Goldstone modes and hydrodynamic spin waves: a problem chain from the twist energy to iron

CONVENTIONS

M is the magnetisation in A/m and B a field in tesla. Static susceptibilities are χ = ∂M/∂B. Waves vary as exp(i k·r − iωt), so a negative imaginary part of ω means decay. The gyromagnetic ratio γ is positive, spin density is −M/γ, and a moment precesses as dM/dt = −γ M × B.

The energy is unchanged when all spins are rotated together: about any axis for the isotropic magnets, about z for the planar magnet. Dipolar coupling and further anisotropy are left out. The medium is three-dimensional and cubic or isotropic in space.

The stiffness ρ_s is defined by a twist. If the ordered direction turns by an angle q per unit length, the free energy density rises by ½ρ_s q² at lowest order in q, with ρ_s > 0. For a unit vector n along the order this reads ½ρ_s|∇n|².

PROBLEM 1. What does symmetry say about a uniform transverse field?

An isotropic ferromagnet sits in a field B₀ along z. Find its response to a small uniform field b along x.

Solution. By isotropy, the equilibrium magnetisation is parallel to the total field, and its length M(B) depends on the length of that field. Adding b turns the field by the angle b/B₀ and changes its length at order b². The magnetisation turns by the same angle, so δM_x = M(B₀) b/B₀ and

χ_⊥(k = 0) = M(B₀)/B₀.

If M stays nonzero as B₀ → 0, this susceptibility diverges.

PROBLEM 2. How does the divergence appear at finite k?

Replace the uniform field by b cos(kx) along one transverse direction. Find χ_⊥(k) for small k.

Solution. Let the order tilt by the small angle θ cos(kx) towards the transverse field. To second order in small quantities, the tilt changes the free energy density by

½ρ_s k²θ² sin²(kx) + ½M B₀θ² cos²(kx) − M b θ cos²(kx).

Averaging over one period gives

f = ¼(ρ_s k² + M B₀)θ² − ½M b θ.

The minimum lies at θ = M b/(ρ_s k² + M B₀). The transverse magnetisation has amplitude Mθ, hence

χ_⊥(k) = M²/(ρ_s k² + M B₀).

At k = 0 this returns the result of Problem 1. At B₀ = 0 it is the Goldstone 1/k² law:

χ_⊥(k) = M²/(ρ_s k²).

The same steps hold for an in-plane tilt of a planar magnet. They also hold for an antiferromagnet, with M read as the staggered magnetisation and b as a staggered field.

PROBLEM 3. What are the thermal fluctuations of the tilt?

Set B₀ = 0 and treat one tilt component θ(r) as a classical field in a periodic volume V. This requires ħω ≪ k_BT for the modes concerned. Find its correlation at distance r.

Solution. Write θ(r) as a sum of a_k cos(k·r) + b_k sin(k·r), taking one vector from each pair ±k. The amplitude a_k costs the energy Vρ_s k²a_k²/4. Its Boltzmann weight is Gaussian, so

⟨a_k²⟩ = 2k_BT/(Vρ_s k²),

and b_k has the same variance. In terms of Problem 2, M²⟨a_k²⟩ = 2k_BT χ_⊥(k)/V: the static response fixes the fluctuation.

Adding all modes and letting V grow gives

⟨θ(r)θ(0)⟩ = (k_BT/ρ_s) ∫ d³k/(2π)³ exp(i k·r)/k².

The angular integral leaves (1/2π²) ∫ dk sin(kr)/(kr) from 0 to ∞. With x = kr and ∫ dx sin(x)/x = π/2,

⟨θ(r)θ(0)⟩ = k_BT/(4πρ_s r).

The correlation falls as a power of distance, with no decay length.

PROBLEM 4. How do planar magnets and antiferromagnets oscillate?

In a planar magnet the order lies in the xy plane at angle φ. The magnetisation m along z is conserved and zero in equilibrium. Its free energy is

F = ∫ d³r [½ρ_s(∇φ)² + m²/(2χ)],

where χ is the susceptibility along z. Find the frequency without damping.

Solution. Spin generates rotations. Since the spin density along z is −m/γ, the Poisson bracket is {φ(r), m(r′)} = −γ δ(r − r′). The equations of motion follow:

∂φ/∂t = −γ δF/δm = −γ m/χ
∂m/∂t = γ δF/δφ = −γρ_s ∇²φ.

For a plane wave, −iωφ = −γm/χ and −iωm = γρ_s k²φ. Eliminating m gives ω² = γ²ρ_s k²/χ, so

ω = ±ck, with c = γ √(ρ_s/χ).

In an isotropic antiferromagnet with staggered order along z, the order can be rotated by small angles about x and about y. Each angle pairs with the magnetisation along its own axis. The bracket {m_x, m_y} is proportional to m_z, which is zero in equilibrium, so the two pairs do not mix at linear order. Each obeys the equations above, with χ the susceptibility perpendicular to the staggered order. The result is two modes with the same c.

PROBLEM 5. What does dissipation add?

Add relaxation that lowers F and conserves the total m. Find the damping at small k.

Solution. With constant coefficients Γ ≥ 0 and λ ≥ 0, take

∂φ/∂t = −γ δF/δm − Γ δF/δφ
∂m/∂t = γ δF/δφ + λ∇² δF/δm.

The γ terms cancel in dF/dt. What remains is −∫ d³r [Γ(δF/δφ)² + λ|∇δF/δm|²], which is not positive. The λ term is a divergence, so the total m is conserved.

For a plane wave the condition for a solution is

(−iω + Γρ_s k²)(−iω + λk²/χ) + c²k² = 0.

Its roots are

ω = ±k √(c² − ¼(Γρ_s − λ/χ)²k²) − ½i(Γρ_s + λ/χ)k².

The square root changes the frequency at order k³. Through order k²,

ω = ±ck − ½i D_s k², with D_s = Γρ_s + λ/χ.

The ratio of damping to frequency is D_s k/(2c), which vanishes as k → 0. For the antiferromagnet, the same relaxation terms in each pair give the same form.

PROBLEM 6. Why is the isotropic ferromagnet different?

Here the order parameter M n is itself the conserved magnetisation. Find the spin-wave frequency in a field B₀ along z, then the damping at B₀ = 0.

Solution. The bracket {M_x, M_y} is now proportional to the nonzero M. The two transverse components are conjugate to each other, and one mode replaces the two of the antiferromagnet.

The transverse part of the exchange field follows from the twist energy. Together with the applied field, the torque comes from

B_eff = (ρ_s/M)∇²n + B₀ẑ, with ∂n/∂t = −γ n × B_eff.

Try a cone of fixed opening angle α:

n = (sin α cos(kz + Ωt), sin α sin(kz + Ωt), cos α).

Then ∇²n = −k²(n_x, n_y, 0), and the torque equation is satisfied if

Ω = γB₀ + (γρ_s k²/M) cos α.

For a small cone, α → 0, the frequency is ω = γB₀ + γρ_s k²/M = γM/χ_⊥(k), with χ_⊥ from Problem 2. At B₀ = 0,

ω = γρ_s k²/M.

For the damping, add the conserving term −λ∇²B_eff to ∂M/∂t, with constant λ ≥ 0. Each transverse component then decays at the rate λρ_s k⁴/M², so

ω = γρ_s k²/M − iλρ_s k⁴/M².

The ratio of damping to frequency is λk²/(γM), which vanishes as k → 0.

PROBLEM 7. What are the numbers for a model of bcc iron at room temperature?

Use T = 300 K and a wavelength of 10 nm. The spin moment is 2.13 μ_B per atom (compiled value, Ekholm 2018, temperature not stated), and the model takes it as the moment at T. Assumed parameters are a cubic cell edge a = 0.29 nm, a factor g = 2 and a stiffness ρ_s = 4 × 10⁻¹¹ J/m. Find the spin-wave energy, the tilt caused by a transverse field of amplitude 0.01 T with this wavelength, and the tilt correlation at a distance of one wavelength. Set B₀ = 0.

Solution. A bcc cell holds two atoms of moment μ, so M = 2μ/a³ = 1.62 × 10⁶ A/m. With γ = gμ_B/ħ, the coefficient in ω = Dk² is

D = γρ_s/M = 4.34 × 10⁻⁶ m²/s, or ħD = 2.86 meV nm².

The wave number is k = 2π/wavelength = 0.628 nm⁻¹. The frequency is ω/2π = 273 GHz and the energy is ħω = 1.13 meV. This is less than a tenth of k_BT = 25.9 meV, in line with the classical condition of Problem 3 for this mode.

By Problem 2, the tilt is θ = b/(ρ_s k²/M). The denominator is a restoring field of 9.75 T, which gives θ = 1.03 mrad. Doubling the wavelength makes this tilt four times as large, as the 1/k² law demands.

Problem 3 gives ⟨θ(r)θ(0)⟩ = 8.24 × 10⁻⁴ rad² at r = 10 nm. These numbers belong to the model, since they rest on its assumed parameters.

PROBLEM 8. Where does this spin wave meet transverse sound?

Take sound travelling along a cube axis of the same model and leave out its coupling to the spins. Use C44 = 117 GPa at 300 K (compiled value, Sha 2006) and an atomic mass m = 55.845 amu. Find the wavelength at which the two frequencies agree.

Solution. The mass density is 2m/a³ = 7600 kg/m³. Transverse sound along a cube axis has the speed v = √(C44/density) = 3920 m/s. Setting Dk² = vk gives, besides k = 0,

k = v/D = 0.903 nm⁻¹.

The wavelength at the crossing is 6.96 nm, more than ten cell edges, and the common energy is ħv²/D = 2.33 meV. At longer wavelengths the ferromagnetic spin wave lies below the sound wave, because its frequency falls as k² while that of sound falls as k.

The spin-wave parabola starts out below the straight line of sound, meets it at k = 0.903 nm⁻¹ and lies above it at larger k. The curves show the energies ħDk² and ħvk of the two uncoupled waves against wave number, at B₀ = 0 and with ρ_s = 4 × 10⁻¹¹ J/m, g = 2, a = 0.29 nm and C44 = 117 GPa held fixed.

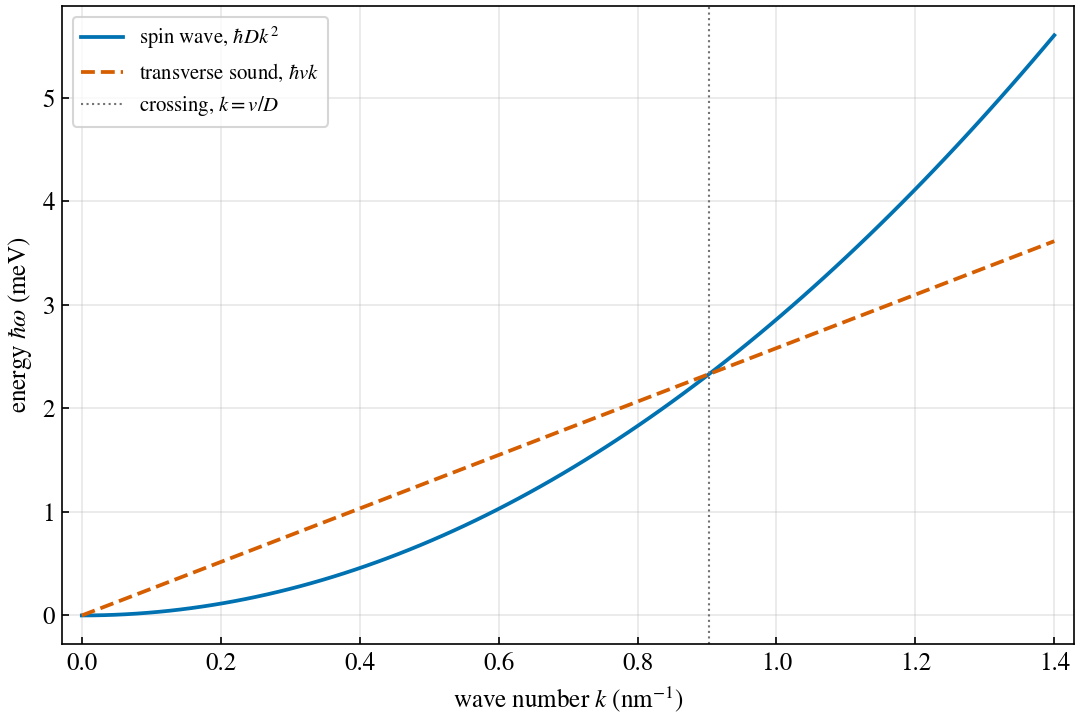

